# Duality with an adjustable centre: checkerboard and Ising model

Kramers–Wannier duality pairs square-lattice Ising models with couplings $K=J/k_BT$ and $K'$ through $\sinh 2K\,\sinh 2K'=1$. On a logarithmic axis for $\sinh 2K$, this is a reflection about a fixed centre.

An infinite checkerboard of two ohmic materials, without a magnetic field, has a similar duality. Turn the current and electric-field patterns by 90° and exchange their roles: every sheet resistance $R$ becomes $c^2/R$, and so does the board's effective value $R_*$. Here the centre, set by $c$, is yours to choose.

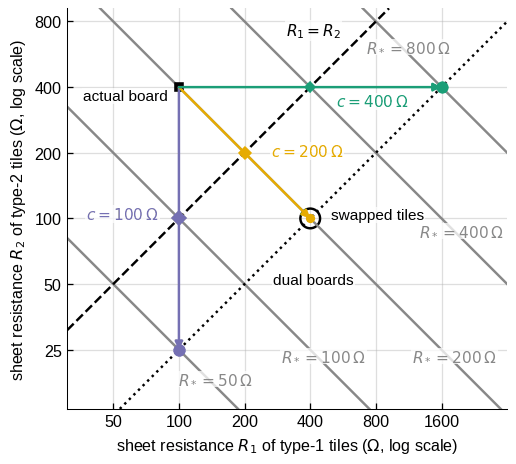

Each arrow passes through its centre, the diamond on the dashed line, and continues equally far beyond. Doubling $c$ moves the arrowhead by a factor of four along both axes, so it slides along the dotted line. The resistance contrast is inverted at every setting.

Now find the arrow that ends in the ring. Its dual has the original tiles swapped, which is the same board shifted by one tile. Hence $R_*=c^2/R_*$, and the arrow's label gives $R_*$ directly. Other settings also rescale the swapped board, and $R_*$ with it. At $c=100\ \Omega$ the factor is 1/4, so $R_*/4=c^2/R_*$, giving the same $R_*$.

In the Ising model, self-duality locates the critical coupling, provided there is a single transition. Here, self-duality up to a shift yields a resistance, with no transition involved.